# Hydrogen breakthrough dose through a passivation barrier

## Statement

A barrier of thickness $L$ separates a hydrogen source at $x=0$ from an oxide channel at $x=L$. Let $c(x,t)$ be the number of hydrogen atoms per volume in the barrier, $D$ their constant diffusion coefficient, and $C_0$ the concentration held just inside the source face. The barrier is free of hydrogen at $t=0$, and the channel is a perfect sink, which means $c(L,t)=0$. The transmitted dose $Q(t)$ is the number of atoms per area that have crossed $x=L$ since $t=0$. At late times it approaches the straight line

$$Q_{\text{late}}(t)=C_0\left(\frac{Dt}{L}-\frac{L}{6}\right),$$

which meets the time axis at the intercept time

$$\tau=\frac{L^2}{6D}.$$

The dose at any $t>0$ is $Q=Q_{\text{late}}+R$ with

$$R(t)=\frac{2C_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/L^2},\qquad 0<R(t)<\frac{2C_0L}{\pi^2}\,e^{-\pi^2Dt/L^2}.$$

The dose therefore lies above the line, and the gap closes exponentially. At $t=3\tau$ the line has the value $C_0L/3$. From then on the line rises and the bound on $R$ falls, so $R/Q_{\text{late}}$ stays below 0.44 %.

The intercept time is a property of the extrapolated line and marks no first arrival. At $t=\tau$ the line is at zero, while the dose is already 0.0390 $C_0L$.

## Numbers for a model barrier

The model system is an oxide barrier of 20 nm on an oxide channel of 10 nm, laid out like an Al₂O₃ passivation over In₂O₃. Its diffusion coefficient, 10⁻¹⁵ cm²/s, and its source-side concentration, 10¹⁹ cm⁻³, are assumed. All numbers that follow belong to this model.

The intercept time is 667 s. The steady flux $DC_0/L$ is 5.00 × 10⁹ cm⁻² s⁻¹, and the line meets the dose axis at −3.33 × 10¹² cm⁻².

| Anneal time (s) | Line $Q_{\text{late}}$ (cm⁻²) | Dose $Q$ (cm⁻²) |
|---|---|---|
| 600 | −3.33 × 10¹¹ | 5.86 × 10¹¹ |
| 1200 | 2.67 × 10¹² | 2.88 × 10¹² |
| 2400 | 8.67 × 10¹² | 8.68 × 10¹² |
| 3600 | 1.47 × 10¹³ | 1.47 × 10¹³ |

The doses use the first four terms of the series for $R$. Because the terms alternate in sign and shrink, the error of this cut is smaller than the fifth term. The first anneal ends before $\tau$, so its line value is negative although its dose is positive.

The dose curve bends upward and merges with the late-time line from above. Both are plotted against the anneal time for the model barrier, with $L$ = 20 nm, $D$ = 10⁻¹⁵ cm²/s and $C_0$ = 10¹⁹ cm⁻³ held fixed. At the marked intercept time $\tau$ the line crosses zero, while the dose is already positive.

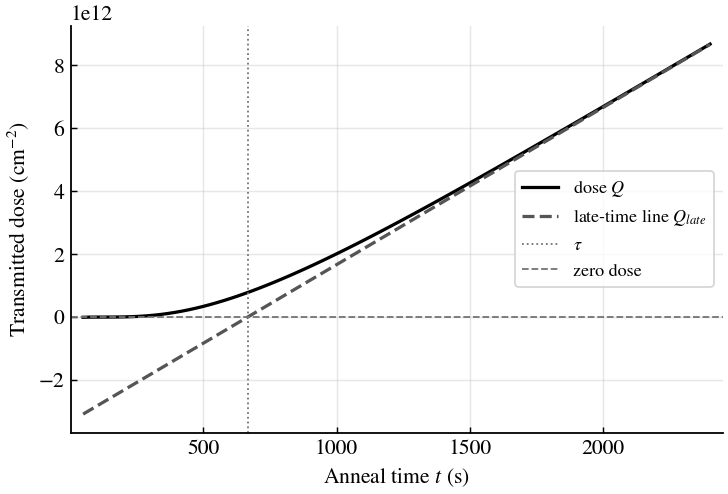

If the channel keeps all the hydrogen it receives, the longest anneal leaves an average concentration $Q/d$ of 1.47 × 10¹⁹ cm⁻³ in a channel of thickness $d$.

**Thickness for a dose limit.** Let $Q_m$ be the largest dose allowed in an anneal of duration $t$, and put $q=Q_m/C_0$. Setting $Q_{\text{late}}=Q_m$ gives $L^2/6+qL-Dt=0$, whose positive root is

$$L=-3q+\sqrt{9q^2+6Dt}.$$

For a limit of 5 × 10¹² cm⁻² and an anneal of 3600 s this is 33.8 nm. Since $R>0$, a barrier of that thickness passes more than the limit. Solving $Q=Q_m$ with the series included gives 34.6 nm.

## First derivation: expansion in sine modes

The concentration obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(0,t)=C_0,\quad c(L,t)=0,\quad c(x,0)=0 .$$

**Split off the steady state.** The time-independent solution with these boundary values is $c_s(x)=C_0(1-x/L)$. The difference $v=c-c_s$ obeys the same diffusion equation with $v(0,t)=v(L,t)=0$ for $t>0$, and it starts from $v(x,0)=-C_0(1-x/L)$.

**Expand the difference.** The functions $\sin(n\pi x/L)$ with $n=1,2,\dots$ vanish at both faces and form a complete orthogonal set on $0<x<L$. Inserting one of them, multiplied by a function of time, into the diffusion equation gives the decay factor $e^{-n^2\pi^2Dt/L^2}$. Its coefficient follows from the initial condition:

$$b_n=\frac{2}{L}\int_0^L\left[-C_0\left(1-\frac{x}{L}\right)\right]\sin\frac{n\pi x}{L}\,dx=-\frac{2C_0}{n\pi}.$$

Hence, for $t>0$,

$$c(x,t)=C_0\left(1-\frac{x}{L}\right)-\sum_{n=1}^{\infty}\frac{2C_0}{n\pi}\sin\frac{n\pi x}{L}\,e^{-n^2\pi^2Dt/L^2}.$$

**Find the flux into the channel.** The flux counted positive towards the channel is $J=-D\,\partial c/\partial x$. At $x=L$ each sine contributes the slope $(n\pi/L)\cos n\pi=(n\pi/L)(-1)^n$, so that

$$J(L,t)=\frac{DC_0}{L}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2Dt/L^2}\right].$$

**Integrate over time.** On any interval from $\varepsilon>0$ to $t$ the series converges uniformly and may be integrated term by term:

$$\int_\varepsilon^t J(L,t')\,dt'=\frac{DC_0}{L}(t-\varepsilon)+\frac{2C_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\left[e^{-n^2\pi^2D\varepsilon/L^2}-e^{-n^2\pi^2Dt/L^2}\right].$$

The factor $1/n^2$ makes this sum converge uniformly in $\varepsilon$, so the limit $\varepsilon\to0$ may be taken inside it:

$$Q(t)=\frac{C_0Dt}{L}+\frac{2C_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}-\frac{2C_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\,e^{-n^2\pi^2Dt/L^2}.$$

**Evaluate the constant.** On $-\pi\le y\le\pi$ the Fourier series of $y^2$ is

$$y^2=\frac{\pi^2}{3}+4\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\cos ny .$$

At $y=0$ it gives $\sum(-1)^n/n^2=-\pi^2/12$. The second term of $Q$ is therefore $-C_0L/6$, and the third is $R(t)$. The terms of $R$ alternate in sign, begin with a positive one and decrease in magnitude. Their sum thus lies between zero and the first term, which is the bound in the statement. As $t\to\infty$, $R\to0$ and $Q-Q_{\text{late}}\to0$. ∎

## Second derivation: a weighted hydrogen balance

This route finds the late-time line of the dose from the hydrogen still inside the barrier, without solving for $c(x,t)$.

**Weight the balance with $x$.** Define

$$M(t)=\int_0^L x\,c(x,t)\,dx .$$

For $t>0$ the diffusion equation and two integrations by parts give

$$\frac{dM}{dt}=D\int_0^L x\,\frac{\partial^2c}{\partial x^2}\,dx
=D\left[x\frac{\partial c}{\partial x}-c\right]_0^L
=-L\,J(L,t)+DC_0 .$$

The weight vanishes at the source face, so the unknown flux entering there drops out. The flux into the channel and the known boundary value $C_0$ remain.

**Integrate over time.** The barrier starts empty, so $M(0)=0$ and

$$Q(t)=\frac{C_0Dt}{L}-\frac{M(t)}{L}.$$

This holds at every $t$. The dose falls short of $C_0Dt/L$ by $M(t)/L$.

**Insert the steady content.** For the steady profile $c_s=C_0(1-x/L)$,

$$M_s=C_0\int_0^L x\left(1-\frac{x}{L}\right)dx=C_0\left(\frac{L^2}{2}-\frac{L^2}{3}\right)=\frac{C_0L^2}{6}.$$

If $M(t)\to M_s$, the balance becomes $Q\to C_0(Dt/L-L/6)$. It remains to prove this limit.

**Prove the approach to the steady state.** Let $v=c-c_s$ and $E(t)=\int_0^Lv^2dx$. Since $v$ vanishes at both faces for $t>0$,

$$\frac{dE}{dt}=2D\int_0^L v\,\frac{\partial^2v}{\partial x^2}\,dx=-2D\int_0^L\left(\frac{\partial v}{\partial x}\right)^2dx .$$

The last integral has a lower bound in terms of $E$. With $k=\pi/L$ and $v'=\partial v/\partial x$,

$$0\le\int_0^L\left(v'-k\cot(kx)\,v\right)^2dx=\int_0^L v'^2dx-k\int_0^L\cot(kx)\,(v^2)'dx+k^2\int_0^L\cot^2(kx)\,v^2dx .$$

Integrating the middle term by parts turns it into $-k^2\int_0^L v^2/\sin^2(kx)\,dx$. The boundary terms vanish, because $v^2$ goes to zero quadratically at the faces while the cotangent diverges as the inverse distance. With $\cot^2-1/\sin^2=-1$ the result is

$$\int_0^L v'^2dx\ge\frac{\pi^2}{L^2}\int_0^L v^2dx .$$

Hence $dE/dt\le-(2\pi^2D/L^2)E$. The initial value is $E(0)=C_0^2\int_0^L(1-x/L)^2dx=C_0^2L/3$, so

$$E(t)\le\frac{C_0^2L}{3}\,e^{-2\pi^2Dt/L^2}.$$

The Cauchy–Schwarz inequality now limits the departure of $M$:

$$|M-M_s|=\left|\int_0^Lx\,v\,dx\right|\le\sqrt{\frac{L^3}{3}}\,\sqrt{E(t)}\le\frac{C_0L^2}{3}\,e^{-\pi^2Dt/L^2}.$$

Therefore

$$|Q-Q_{\text{late}}|=\frac{|M-M_s|}{L}\le\frac{C_0L}{3}\,e^{-\pi^2Dt/L^2}\to0 .\qquad∎$$

## What each route assumes

**Both routes** take transport along $x$ alone, a linear diffusion equation without trapping or reaction inside the barrier, a source concentration fixed from $t=0$, an initially empty barrier and a perfect sink at the channel. The initial and boundary values disagree at the corner $x=0$, $t=0$. Both routes use the solution that is smooth for $t>0$ and tends to the initial profile in the mean-square sense as $t\to0$.

**The sine expansion** also assumes a $D$ independent of position, since the sines are the decaying modes in that case. It uses their completeness and the exchange of sum and integral justified above. In return it gives $R(t)$ in full.

**The weighted balance** needs no modes. It gives the line and an upper bound on the departure from it, but not $R(t)$ itself. Its premises can be relaxed one at a time:

- *Hydrogen already in the barrier.* With a uniform initial concentration $C_i$, $M(0)=C_iL^2/2$, and the late line becomes $C_0Dt/L-C_0L/6+C_iL/2$. The proof of the limit changes only in the value of $E(0)$. For $C_i>C_0/3$ the intercept time is negative.
- *An imperfect sink.* If $c(L,t)\ge0$ replaces $c(L,t)=0$, the balance reads $LQ=D\int_0^t[C_0-c(L,t')]dt'-M(t)$. By the maximum principle the concentration in the barrier, and with it $M$, is at least as large as for the perfect sink. The dose is then at most $Q_{\text{late}}+R$.
- *A smooth, positive $D(x)$.* The weight $x$ is replaced by $w(x)=\int_0^xdx'/D(x')$, with $W=w(L)$. The same integration by parts gives $WQ=C_0t-\int_0^Lw\,c\,dx$, and the steady profile is $C_0(1-w/W)$. The intercept time becomes $\int_0^Lw(1-w/W)\,dx$, which returns $L^2/(6D)$ for constant $D$.